# Coupled plasmon–LO-phonon modes with an overdamped plasmon

## Model and conventions

Model system: an isotropic n-type polar semiconductor with one polar phonon branch and one electron mass. SI units, time factor $e^{-i\omega t}$, plane waves of small wave vector $q>0$ with all displacements along $\mathbf q$. Phonon dispersion, electron pressure and lattice damping are left out.

- $Q$: relative displacement of the two sublattices times the square root of the reduced-mass density. Kinetic energy density $\tfrac12\dot Q^2$, short-range restoring force $-\omega_T^2Q$, polarisation $ZQ$ with $Z>0$.
- $x$: displacement of the electrons, density $n$, mass $m$, charge $-e$, against a fixed neutralising background. Polarisation $-nex$, friction force $-m\gamma\dot x$ per electron.
- Bound electrons: polarisation $\varepsilon_0\chi E$, with $\varepsilon_\infty=1+\chi$.

Abbreviations:

$$\omega_p^2=\frac{ne^2}{\varepsilon_0\varepsilon_\infty m},\qquad \Delta=\frac{Z^2}{\varepsilon_0\varepsilon_\infty},\qquad \omega_L^2=\omega_T^2+\Delta .$$

So $\omega_p$ is the plasma frequency screened by $\varepsilon_\infty$, and $\varepsilon_0$ is the vacuum permittivity. The static dielectric constant without free electrons is written $\varepsilon_s$.

## Result

For $\gamma=0$ the longitudinal modes $L_\pm$ have

$$2\omega_\pm^2=\omega_L^2+\omega_p^2\pm\sqrt{(\omega_L^2+\omega_p^2)^2-4\omega_p^2\omega_T^2},\qquad \omega_+\omega_-=\omega_p\omega_T .$$

For $\gamma\ge 0$ the mode frequencies are the roots of

$$F(\omega)=\omega(\omega+i\gamma)(\omega^2-\omega_L^2)-\omega_p^2(\omega^2-\omega_T^2)=0 .$$

## Derivation 1: zeros of the dielectric function

**Lattice.** The force equation $\ddot Q=-\omega_T^2Q+ZE$ gives $Q=ZE/(\omega_T^2-\omega^2)$.

**Electrons.** From $m\ddot x=-eE-m\gamma\dot x$,

$$x=\frac{eE}{m\,\omega(\omega+i\gamma)} .$$

**Sum.** Adding the three polarisations to $\varepsilon_0E$ and dividing by $\varepsilon_0E$:

$$\varepsilon(\omega)=\varepsilon_\infty\left[1+\frac{\Delta}{\omega_T^2-\omega^2}-\frac{\omega_p^2}{\omega(\omega+i\gamma)}\right]
=\varepsilon_\infty\left[\frac{\omega_L^2-\omega^2}{\omega_T^2-\omega^2}-\frac{\omega_p^2}{\omega(\omega+i\gamma)}\right].$$

**Mode condition.** Without external charge, Gauss's law reads $iqD=0$, so $D=\varepsilon_0\varepsilon E=0$. A mode with $E\neq0$ needs $\varepsilon(\omega)=0$.

A mode with $E=0$ does not occur. It would need $ZQ=nex$ with both displacements nonzero. But $Q$ would then require $\omega=\pm\omega_T$, and $x$ would require $\omega=0$ or $\omega=-i\gamma$.

**Polynomial.** Multiply $\varepsilon/\varepsilon_\infty$ by $\omega(\omega+i\gamma)(\omega_T^2-\omega^2)$. The product is $-F(\omega)$. No root is added, since $F$ is nonzero at the zeros of the multiplier:

- $F(0)=\omega_p^2\omega_T^2$
- $F(-i\gamma)=\omega_p^2(\omega_T^2+\gamma^2)$
- $F(\pm\omega_T)=-\Delta\,\omega_T(\omega_T\pm i\gamma)$

**No friction.** With $\gamma=0$,

$$\omega^4-(\omega_L^2+\omega_p^2)\,\omega^2+\omega_p^2\omega_T^2=0 .$$

The quadratic formula in $\omega^2$ gives $\omega_\pm^2$. The constant term is the product $\omega_+^2\omega_-^2$. ∎

## Derivation 2: normal modes from the energy

No dielectric function is used here. The electrostatic energy is written down and a matrix is diagonalised.

**Electrostatic energy.** Let $P=ZQ-nex$, and let $P_b$ be the bound-electron polarisation. With $D=0$ the field is $E=-(P+P_b)/\varepsilon_0$. Field energy plus elastic energy of the bound electrons, per volume:

$$\frac{(P+P_b)^2}{2\varepsilon_0}+\frac{P_b^2}{2\varepsilon_0\chi}.$$

The bound electrons follow without inertia, so $P_b$ minimises this sum: $P_b=-\chi P/(1+\chi)$. The minimum is $P^2/(2\varepsilon_0\varepsilon_\infty)$.

**Mass-weighted coordinates.** Put $y=\sqrt{nm}\,x$. The kinetic energy density is $\tfrac12(\dot Q^2+\dot y^2)$. Since $nex=\sqrt{\varepsilon_0\varepsilon_\infty}\,\omega_p y$ and $ZQ=\sqrt{\varepsilon_0\varepsilon_\infty\Delta}\,Q$, the potential energy density is

$$U=\tfrac12\omega_T^2Q^2+\tfrac12\left(\sqrt{\Delta}\,Q-\omega_p y\right)^2 .$$

**Dynamical matrix.** The second derivatives of $U$ are

$$K=\begin{pmatrix}\omega_L^2&-\omega_p\sqrt\Delta\\-\omega_p\sqrt\Delta&\omega_p^2\end{pmatrix}.$$

**Eigenvalues.** For $\gamma=0$ the squared frequencies are the eigenvalues of $K$. Its trace is $\omega_L^2+\omega_p^2$. Its determinant is $\omega_p^2(\omega_L^2-\Delta)=\omega_p^2\omega_T^2$. Trace and determinant fix both eigenvalues, which are the stated $\omega_\pm^2$. They are real because $K$ is symmetric, and positive because trace and determinant are positive. ∎

**Friction.** The force $-\gamma\dot y$ adds $-i\gamma\omega$ to the electron diagonal element:

$$(\omega_L^2-\omega^2)(\omega_p^2-\omega^2-i\gamma\omega)-\omega_p^2\Delta=0 .$$

Expanding the left side gives $F(\omega)$.

## Density dependence without friction

Solve the mode condition for the density, with $u=\omega^2$:

$$\omega_p^2=u\,\frac{\omega_L^2-u}{\omega_T^2-u}=u\left(1+\frac{\Delta}{\omega_T^2-u}\right).$$

**Lower branch,** $0<u<\omega_T^2$. Both factors rise with $u$, and $\omega_p^2$ runs from 0 to infinity. Hence $\omega_-$ rises with density and tends to $\omega_T$. At low density

$$\frac{\omega_-^2}{\omega_p^2}=\frac{\omega_T^2-u}{\omega_L^2-u}\to\frac{\omega_T^2}{\omega_L^2}=\frac{\varepsilon_\infty}{\varepsilon_s}.$$

The last equality is the Lyddane–Sachs–Teller relation, obtained from the lattice part of $\varepsilon$ at $\omega=0$. So $L_-$ starts as a plasmon screened by $\varepsilon_s$.

**Upper branch,** $u>\omega_L^2$. Both factors again rise, so $\omega_+$ rises from $\omega_L$. At high density $\omega_+/\omega_p\to1$.

**Numbers.** Frequencies and rates are quoted as wavenumbers, i.e. divided by $2\pi c$. Assumed model parameters: $\omega_T$ at 800 cm$^{-1}$, $\omega_L$ at 1000 cm$^{-1}$, $\varepsilon_\infty$ = 6.5, and $m$ = 0.4 free-electron masses.

Compared with the plasmon frequencies screened by $\varepsilon_\infty$ and by $\varepsilon_s$, the coupled modes $\omega_\pm$ are plotted against density for $\gamma=0$ and the parameters just given. The lower branch follows the $\varepsilon_s$-screened plasmon at low density and then levels off towards $\omega_T$. The upper branch starts near $\omega_L$ and approaches $\omega_p$ from above at high density.

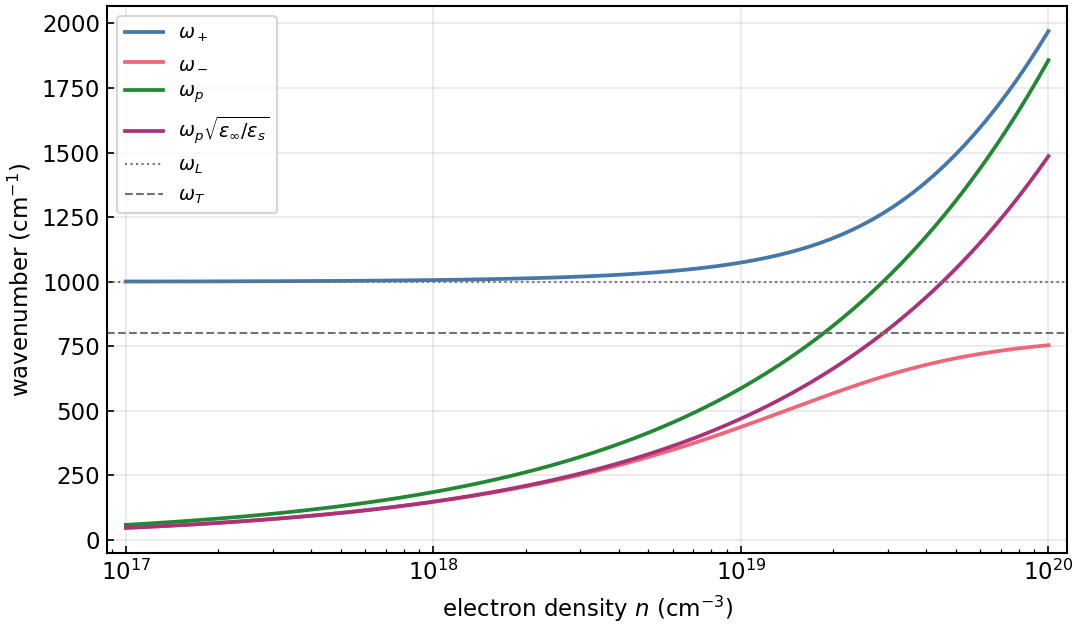

| $n$ (cm$^{-3}$) | $\omega_p$ (cm$^{-1}$) | $\omega_p\sqrt{\varepsilon_\infty/\varepsilon_s}$ (cm$^{-1}$) | $\omega_-$ (cm$^{-1}$) | $\omega_+$ (cm$^{-1}$) |
|---|---|---|---|---|
| 10¹⁷ | 58.74 | 46.99 | 46.96 | 1000.6 |
| 10¹⁸ | 185.7 | 148.6 | 147.7 | 1006.3 |
| 10²⁰ | 1857 | 1486 | 754.3 | 1970.0 |

## Overdamped plasmon

Without the phonon, the plasmon obeys $\omega^2+i\gamma\omega=\omega_p^2$, so

$$\omega=-\frac{i\gamma}{2}\pm\sqrt{\omega_p^2-\frac{\gamma^2}{4}} .$$

It is overdamped when $\gamma>2\omega_p$.

**Two relaxations.** Put $\omega=-i\kappa$, so that amplitudes vary as $e^{-\kappa t}$. Then $F(-i\kappa)=G(\kappa)$ with

$$G(\kappa)=(\kappa^2+\omega_L^2)(\kappa^2-\gamma\kappa+\omega_p^2)-\omega_p^2\Delta .$$

For $\gamma>2\omega_p$ the signs are:

- $G(0)=\omega_p^2\omega_T^2>0$
- $G(\gamma/2)<0$, since the second bracket is $\omega_p^2-\gamma^2/4<0$
- $G(\gamma)=\omega_p^2(\omega_T^2+\gamma^2)>0$

So there is a real rate $\kappa_1$ between 0 and $\gamma/2$, and another, $\kappa_2$, between $\gamma/2$ and $\gamma$. These two motions decay without oscillating.

**Remaining pair.** Write the other two roots as $\omega=\pm\omega_h-i\Gamma$. The sum and product of the four roots of $G$ give

$$\Gamma=\frac{\gamma-\kappa_1-\kappa_2}{2},\qquad \omega_h^2=\frac{\omega_p^2\omega_T^2}{\kappa_1\kappa_2}-\Gamma^2 .$$

The pair oscillates if $\omega_h^2>0$.

**Strong friction.** As $\gamma\to\infty$, $F/\gamma\to i\omega(\omega^2-\omega_L^2)$. The oscillating pair tends to $\pm\omega_L$: the phonon loses its shift. For the slow rate put $\kappa=\xi/\gamma$. Then $G\to\omega_p^2\omega_T^2-\omega_L^2\xi$, hence

$$\gamma\kappa_1\to\omega_p^2\,\frac{\omega_T^2}{\omega_L^2}=\omega_p^2\,\frac{\varepsilon_\infty}{\varepsilon_s}.$$

**Numbers.** Take $n$ = 10¹⁸ cm$^{-3}$ and an assumed $\gamma$ at 600 cm$^{-1}$. This exceeds $2\omega_p$, at 371 cm$^{-1}$.

- Relaxation rates: $\kappa_1$ at 39.4 cm$^{-1}$ and $\kappa_2$ at 555 cm$^{-1}$.
- Oscillating pair: $\omega_h$ at 1004.6 cm$^{-1}$, with $\Gamma$ at 2.82 cm$^{-1}$.

In this model the oscillating $L_-$ of the friction-free table is gone. The surviving oscillation lies between $\omega_L$ and the friction-free $\omega_+$.

## What each route assumes

**Both routes.** One isotropic polar branch, one electron mass, uniform density, small displacements, small $q$, no lattice damping, no external charge. The closed formula for $\omega_\pm$ also needs $\gamma=0$.

**Derivation 1** assumes linear response. Lattice, free electrons and bound electrons each respond to the same macroscopic field, and their polarisations add. It needs no energy function, so friction enters at the first step.

**Derivation 2** assumes a quadratic energy in $Q$ and $y$, and bound electrons that stay at their energy minimum. The symmetry of $K$ then gives real squared frequencies when $\gamma=0$. Friction is not contained in $U$ and is added as a separate force.